## Inferring a weak repeater from alarm counts

An EUV mask carries two large dies per exposure field, so each field has $M=2$ die sites. A defect in the mask's multilayer lies within one of them. It is exposed in every field, but spoils the die in some exposures and not in others. The task is to infer how often it does so from a log that keeps no individual die results.

### Problem

Each wafer has $F$ = 60 complete fields. For each wafer the log stores one number $N$, which is 0, 1 or 2: the number of die sites that fail in at least $k_0$ = 10 fields. The following averages over $W$ = 400 wafers per mask were made for the exercise and are rounded to two decimals.

| Mask | Mean of $N$ per wafer |
|---|---|
| Reference mask, no multilayer defect | $y_1$ = 0.36 |
| Mask with the multilayer defect | $y_2$ = 0.85 |

The model has these premises:

- Background causes make a die fail with probability $p$, the same for both sites, all fields, all wafers and both masks.
- In each exposure the multilayer defect spoils its die with probability $s$.
- All these events are independent of one another.

Find $p$ and $s$ with their standard errors. Then find the smallest alarm threshold $k$ for which the expected number of sites flagged by chance is at most $\varepsilon$ = 0.02 per wafer, and the probability that this alarm flags the defective site on a single wafer.

### The chance level

Let $K_m$ be the number of fields in which site $m$ fails. With background failures alone, $K_m$ is binomial with $F$ trials and probability $p$. Its upper tail is

$$
S_k(p)=\sum_{j=k}^{F}\binom{F}{j}p^j(1-p)^{F-j}.
$$

The number of sites failing in at least $k$ fields is a sum of $M$ indicators, each equal to 1 if $K_m\ge k$ and 0 otherwise. Each indicator has mean $S_k(p)$, and expectation is linear, so

$$
E_k(p)=M\,S_k(p).
$$

This step needs independence between fields, but not between the sites of a field. The formula gives the chance level for each $k$; a threshold follows once a tolerated level $\varepsilon$ is chosen. Since the indicator of "at least one site flagged" never exceeds the number of flagged sites, the probability of any chance alarm on a wafer is at most $E_k(p)$.

### Why the tail can be inverted

Write $b_j=\binom{F-1}{j}p^j(1-p)^{F-1-j}$, with $b_F=0$. For $j\ge1$, differentiating one term of the tail gives

$$
\frac{d}{dp}\left[\binom{F}{j}p^j(1-p)^{F-j}\right]=F\,(b_{j-1}-b_j).
$$

The sum from $j=k$ to $F$ telescopes:

$$
S_k'(p)=F\binom{F-1}{k-1}p^{k-1}(1-p)^{F-k}.
$$

For $1\le k\le F$ this is positive when $0<p<1$. The tail therefore rises strictly from 0 to 1, and each tail probability between these limits belongs to one value of $p$. The same derivative will turn errors in the averages into errors in $p$.

### Solution for the two probabilities

From here on, $S$ without an index means $S_{k_0}$. The reference mask gives $y_1=2S(p)$, so

$$
S(p)=\frac{y_1}{2}.
$$

The numerical root is $p$ = 0.1204.

On the other mask, a die at the defective site survives if both the background and the defect spare it. Its total fail probability $r$ obeys

$$
1-r=(1-p)(1-s).
$$

One site has tail $S(p)$ and the other $S(r)$. Their sum is the mean count $y_2$, hence

$$
S(r)=y_2-\frac{y_1}{2},\qquad s=1-\frac{1-r}{1-p}=\frac{r-p}{1-p}.
$$

The right-hand side of the first equation is 0.670, and its root is $r$ = 0.1817. The defect's probability of spoiling a die is then $s$ = 0.0697. The calculation does not require knowing which of the two sites holds the defect, because the sum of the tails is unchanged when the sites are exchanged.

### Errors of the data

Set $a=y_1/2$ and $b=y_2-y_1/2$, the estimated tail probabilities of a clean and a defective site. An indicator with mean $a$ has variance $a(1-a)$. For independent sites the variances add, and averaging over $W$ independent wafers divides them by $W$.

Rounding to steps of $\Delta$ = 0.01 is modelled as an independent error, uniform between $-\Delta/2$ and $\Delta/2$, with variance $\Delta^2/12$. Thus

$$
\sigma_1^2=\frac{2a(1-a)}{W}+\frac{\Delta^2}{12},\qquad
\sigma_2^2=\frac{a(1-a)+b(1-b)}{W}+\frac{\Delta^2}{12}.
$$

The data give $\sigma_1$ = 0.0273 and $\sigma_2$ = 0.0305.

These errors also test whether the defect acts at all. If $s=0$, both means have the same expectation and, with $a$ taken from the reference mask, the same standard error $\sigma_1$. Their difference then has standard error $\sqrt2\,\sigma_1$. The observed difference is 12.7 times this value, so $s=0$ is rejected at a criterion of five standard errors.

### Errors of the inferred probabilities

Differentiating the two tail equations gives

$$
dp=\frac{dy_1}{2S'(p)},\qquad
dr=\frac{dy_2-\tfrac12dy_1}{S'(r)}.
$$

Since $y_1$ and $y_2$ come from separate sets of wafers, their errors are independent. To first order,

$$
\sigma_p=\frac{\sigma_1}{2S'(p)},\qquad
\sigma_r=\frac{\sqrt{\sigma_2^2+\sigma_1^2/4}}{S'(r)}.
$$

These are $\sigma_p$ = 0.0021 and $\sigma_r$ = 0.0046.

The errors of $p$ and $r$ are not independent, because $y_1$ enters both. A high $y_1$ raises the inferred $p$ and lowers the inferred $r$, which gives

$$
\operatorname{cov}(p,r)=-\frac{\sigma_1^2}{4S'(p)S'(r)}.
$$

It is therefore safer to express $s$ directly through the data. From

$$
ds=\frac{dr}{1-p}-\frac{1-r}{(1-p)^2}\,dp
$$

follows $ds=c_1\,dy_1+c_2\,dy_2$, with

$$
c_2=\frac{1}{(1-p)S'(r)},\qquad
c_1=-\frac12\left[\frac{1}{(1-p)S'(r)}+\frac{1-r}{(1-p)^2S'(p)}\right].
$$

The standard error is

$$
\sigma_s=\sqrt{c_1^2\sigma_1^2+c_2^2\sigma_2^2}.
$$

Its value is 0.0065. Treating $p$ and $r$ as independent would give 0.0057, which is too small: both terms in $c_1$ have the same sign, so the two effects of $y_1$ reinforce each other.

The linear step can be checked by shifting one datum by its standard error and solving the tail equations again.

| Shifted datum | Linear change of $s$ | Change from full inversion |
|---|---|---|
| $y_1+\sigma_1$ | -0.00436 | -0.00431 |
| $y_1-\sigma_1$ | 0.00436 | 0.00442 |
| $y_2+\sigma_2$ | 0.00482 | 0.00494 |
| $y_2-\sigma_2$ | -0.00482 | -0.00471 |

In all four rows the two changes differ by less than a tenth of the linear change.

More wafers reduce the counting part of the variance as $1/W$, while the rounding part stays. With the means held at their given values, the limit for large $W$ is

$$
\sigma_s\to\frac{\Delta}{\sqrt{12}}\sqrt{c_1^2+c_2^2},
$$

or 0.00065. The limit is proportional to $\Delta$, so stating the averages to more decimals lowers it.

### The alarm threshold

The chance level depends on $p$, which is itself uncertain. To allow for this, the condition $E_k\le\varepsilon$ is imposed at the upper value $p_+=p+2\sigma_p$, which is 0.1245. Because $S_k$ rises with $p$, the condition then holds for every smaller $p$ as well.

| Threshold $k$ | $E_k(p)$ | $E_k(p_+)$ |
|---|---|---|
| 14 | 0.0212 | 0.0281 |
| 15 | 0.00847 | 0.0116 |

At $p_+$ the first row exceeds $\varepsilon$ = 0.02 and the second does not. Since $E_k$ falls as $k$ grows, the required threshold is $k_*$ = 15 fields.

The defective site fails with probability $r$ in each field. The alarm flags it on one wafer with probability

$$
\pi_*=S_{k_*}(r),\qquad \sigma_{\pi_*}=S_{k_*}'(r)\,\sigma_r,
$$

where the error is taken at fixed $k_*$. The result is $\pi_*$ = 0.116 ± 0.019. This is below one half, so a single wafer is more likely to miss the defect than to flag it. For independent wafers the number examined up to and including the first flag is geometrically distributed with mean $1/\pi_*$, here 8.6 wafers.

The fail probability per field, $q$, is varied in the plot of the tail $S_k(q)$ at fixed $F$ = 60, for the log's threshold $k_0$ = 10 and the alarm threshold $k_*$ = 15. At the defective site's value $r$, the higher threshold lowers the chance of a flag from 0.67 to 0.116. At the clean site's value $p$, it lowers the chance from 0.18 to 0.004.

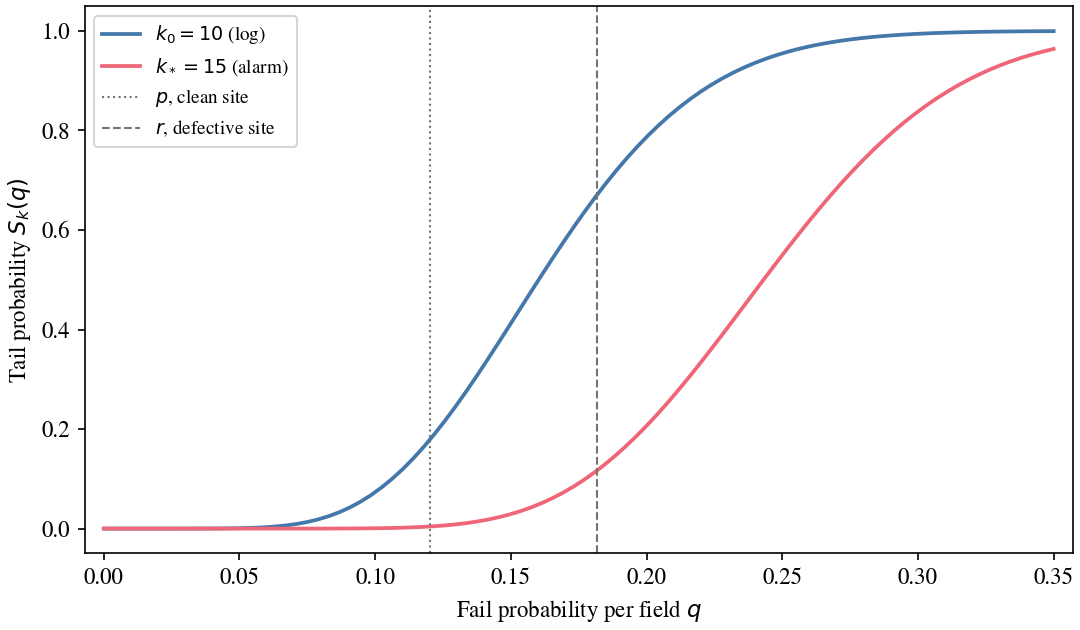

### Result

| Quantity | Inferred value | Standard error |
|---|---|---|
| Background fail probability $p$ | 0.1204 | 0.0021 |
| Defect's probability of spoiling a die $s$ | 0.0697 | 0.0065 |
| Probability of a flag on one wafer $\pi_*$ | 0.116 | 0.019 |

The alarm threshold is 15 of 60 fields. A site below it on one wafer is not thereby shown to be free of a repeater: the mean counts reveal the defect at more than five standard errors, although the single-wafer alarm misses it more often than not.